\section*{Worked problem: Cu--O--Cu hopping from projected eigenvectors}

\subsection*{Statement}

One hole moves on a straight Cu--O--Cu bridge in the CuO$_2$ plane of a model cuprate memory oxide. The basis consists of three real orthonormal orbitals: $|1\rangle$ and $|2\rangle$ on the two copper sites and $|p\rangle$ on the oxygen between them. All energies are hole energies, measured from the level of $|1\rangle$. The copper lobes that face the oxygen have equal signs, and the oxygen orbital is odd along the bridge, so the two couplings have opposite signs:
\begin{equation}
H=\begin{pmatrix}0&0&t_1\\0&\delta&-t_2\\t_1&-t_2&\Delta\end{pmatrix}.
\label{eq:H}
\end{equation}
The direct Cu--Cu element is set to zero. The assumed parameters are $t_1=0.7$ eV, $t_2=0.6$ eV, $\delta=0.5$ eV and $\Delta=3.5$ eV. The unequal copper levels and couplings represent an asymmetric bridge.

\begin{enumerate}
\item[(a)] Derive the Bloch and des Cloizeaux effective Hamiltonians in the space of $|1\rangle$ and $|2\rangle$, and their second-order forms.
\item[(b)] Evaluate both matrices for the two lowest eigenstates of $H$.
\item[(c)] Compare the Cu--Cu hopping and the eigenvalues with second order.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The two operators.}
Let $i,j$ label $d$ model orbitals and $k$ the remaining ones, all orthonormal. Take $d$ orthonormal eigenstates $\Psi_n$ of a Hermitian $H$ with eigenvalues $\lambda_n$. Collect their amplitudes in $C_{in}=\langle i|\Psi_n\rangle$ and $A_{kn}=\langle k|\Psi_n\rangle$, and put $\Lambda=\mathrm{diag}(\lambda_n)$. The square matrix $C$ is taken to be invertible. The operator that has the projected eigenvectors as its eigenvectors satisfies $H^{\rm B}C=C\Lambda$, hence
\begin{equation}
H^{\rm B}=C\Lambda C^{-1}.
\label{eq:bloch}
\end{equation}
This is the Bloch operator. With the overlap $M=C^\dagger C$ of the projected vectors, the condition $H^{\rm B}=H^{\rm B\dagger}$ is equivalent to $M\Lambda=\Lambda M$. It fails when two projected vectors with different eigenvalues overlap.

Symmetric orthogonalisation replaces $C$ by $U=CM^{-1/2}$. Since $U^\dagger U=M^{-1/2}MM^{-1/2}=1$ and $U$ is square, $U$ is unitary. The des Cloizeaux operator
\begin{equation}
W=U\Lambda U^\dagger=CM^{-1/2}\Lambda M^{-1/2}C^\dagger
\label{eq:dc}
\end{equation}
is therefore Hermitian and has the same eigenvalues $\lambda_n$. It is the matrix of $H$ in the diabatic states $|\chi_j\rangle=\sum_n|\Psi_n\rangle(U^\dagger)_{nj}$, which are a unitary mixture of the selected adiabatic states.

For the expansion, define $X=AC^{-1}$. The model rows and the outer rows of the eigenvalue equation, multiplied by $C^{-1}$ from the right, give
\begin{equation}
H^{\rm B}=H_{PP}+H_{PQ}X,\qquad H_{QP}+H_{QQ}X=XH^{\rm B},
\label{eq:X}
\end{equation}
where $P$ denotes the model orbitals and $Q$ the others. Write $E_i=H_{ii}$ and $E_k=H_{kk}$, count off-diagonal elements of $H$ as first order, and require $E_i\neq E_k$. The selected eigenstates are those that pass into the model space as the off-diagonal elements go to zero. Then $X_{kj}=H_{kj}/(E_j-E_k)$ to first order, and
\begin{equation}
H^{\rm B}_{ij}=H_{ij}+\sum_k\frac{H_{ik}H_{kj}}{E_j-E_k}+O(3).
\label{eq:b2}
\end{equation}

Orthonormality, $C^\dagger C+A^\dagger A=1$, becomes $C^\dagger(1+X^\dagger X)C=1$, so $CC^\dagger=(1+X^\dagger X)^{-1}$. Using $CM^{-1/2}=(CC^\dagger)^{-1/2}C$ and $C\Lambda C^\dagger=H^{\rm B}CC^\dagger$ in Eq.~\eqref{eq:dc},
\begin{equation}
W=(1+X^\dagger X)^{1/2}H^{\rm B}(1+X^\dagger X)^{-1/2}.
\label{eq:sim}
\end{equation}
To second order this adds $\tfrac12(X^\dagger X)_{ij}(E_j-E_i)$ to $H^{\rm B}_{ij}$. Because
\begin{equation}
\frac{E_j-E_i}{(E_i-E_k)(E_j-E_k)}=\frac1{E_i-E_k}-\frac1{E_j-E_k},
\end{equation}
the sum is
\begin{equation}
W_{ij}=H_{ij}+\frac12\sum_kH_{ik}H_{kj}\left[\frac1{E_i-E_k}+\frac1{E_j-E_k}\right]+O(3).
\label{eq:w2}
\end{equation}

\paragraph{(b) Numerical matrices.}
Let $a_n$ be the oxygen amplitude of $\Psi_n$, with its sign chosen positive. The first two rows of Eq.~\eqref{eq:H} give
\begin{equation}
C_{1n}=\frac{t_1a_n}{\lambda_n},\qquad C_{2n}=-\frac{t_2a_n}{\lambda_n-\delta},
\label{eq:c}
\end{equation}
and the third row gives the secular equation
\begin{equation}
\lambda-\Delta=\frac{t_1^2}{\lambda}+\frac{t_2^2}{\lambda-\delta}.
\end{equation}
Its two lowest roots are $\lambda_1=-0.1576$ eV and $\lambda_2=0.4156$ eV. Normalisation requires
\begin{equation}
a_n=\left[1+\frac{t_1^2}{\lambda_n^2}+\frac{t_2^2}{(\lambda_n-\delta)^2}\right]^{-1/2},
\end{equation}
so $a_1=0.2153$ and $a_2=0.1357$. Orthonormality of the full vectors gives $M_{mn}=\delta_{mn}-a_ma_n$, where $\delta_{mn}$ is the Kronecker symbol:
\begin{equation}
M=\begin{pmatrix}0.9536&-0.02921\\-0.02921&0.9816\end{pmatrix}.
\end{equation}
The off-diagonal element is nonzero and $\lambda_1\neq\lambda_2$, so the Bloch matrix is not Hermitian. Equation~\eqref{eq:bloch} yields
\begin{equation}
H^{\rm B}=\begin{pmatrix}-0.1309&0.1296\\0.1122&0.3890\end{pmatrix}\text{ eV}.
\end{equation}

The Cayley--Hamilton theorem, applied to the positive $2\times2$ matrix $M^{1/2}$, gives
\begin{equation}
M^{-1/2}=\sqrt{\mathrm{tr}\,M+2s}\;(M+s\,1)^{-1},\qquad s=\sqrt{\det M}.
\end{equation}
Inserting this in Eq.~\eqref{eq:dc},
\begin{equation}
W=\begin{pmatrix}-0.1308&0.1209\\0.1209&0.3888\end{pmatrix}\text{ eV}.
\end{equation}
The diabatic Cu--Cu hopping of the model is thus $W_{12}=121$ meV. It lies between the two unequal Bloch elements.

Averaging $H^{\rm B}$ with its transpose would also produce a symmetric matrix, but with other eigenvalues. The trace stays the same while the determinant falls by $(H^{\rm B}_{12}-H^{\rm B}_{21})^2/4$, so the squared level splitting grows by $(H^{\rm B}_{12}-H^{\rm B}_{21})^2$. Symmetric orthogonalisation leaves the splitting unchanged.

\paragraph{(c) Second order.}
For the bridge, $H_{1p}H_{p2}=-t_1t_2$, $E_1-E_p=-\Delta$ and $E_2-E_p=-(\Delta-\delta)$. Equation~\eqref{eq:w2} gives
\begin{align}
W^{(2)}_{11}&=-\frac{t_1^2}{\Delta}=-0.1400\text{ eV},\\
W^{(2)}_{22}&=\delta-\frac{t_2^2}{\Delta-\delta}=0.3800\text{ eV},\\
W^{(2)}_{12}&=\frac{t_1t_2}{2}\left[\frac1\Delta+\frac1{\Delta-\delta}\right]=0.1300\text{ eV}.
\end{align}
The second-order hopping exceeds the full $W_{12}$ by 7.5 per cent. The eigenvalues of the second-order matrix are
\begin{equation}
\mu_{1,2}=\frac{W^{(2)}_{11}+W^{(2)}_{22}}2\mp\sqrt{\left(\frac{W^{(2)}_{22}-W^{(2)}_{11}}2\right)^2+\left(W^{(2)}_{12}\right)^2},
\end{equation}
that is, $\mu_1=-0.1707$ eV and $\mu_2=0.4107$ eV. They lie below $\lambda_1$ and $\lambda_2$ by 13 meV and 4.9 meV. These differences come from the truncation, since the full matrices $H^{\rm B}$ and $W$ both reproduce $\lambda_1$ and $\lambda_2$.

The plot below shows the full hopping $W_{12}$ and its second-order form $W^{(2)}_{12}$ against the oxygen level $\Delta$, with $t_1=0.7$ eV, $t_2=0.6$ eV and $\delta=0.5$ eV held fixed. Second order overestimates the hopping over the whole range shown, and the two curves approach each other as $\Delta$ grows.

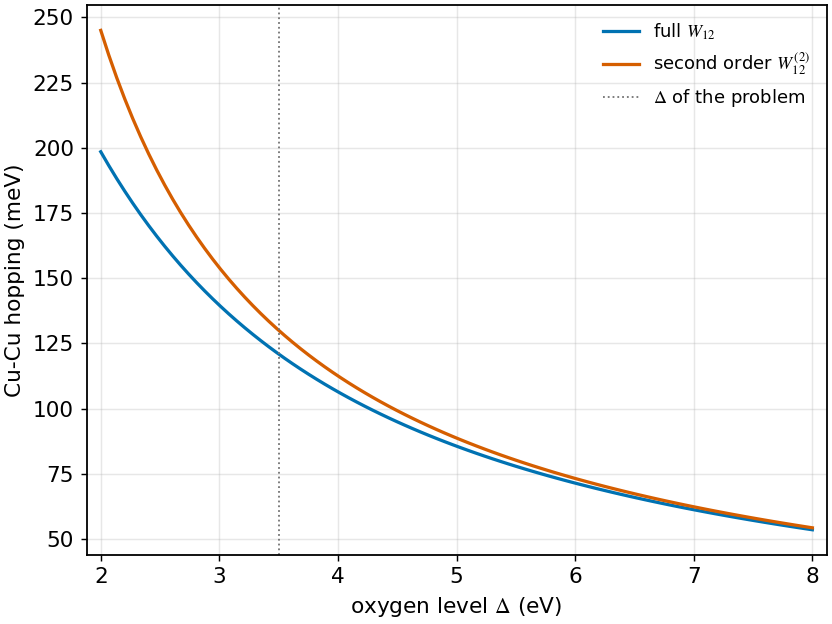

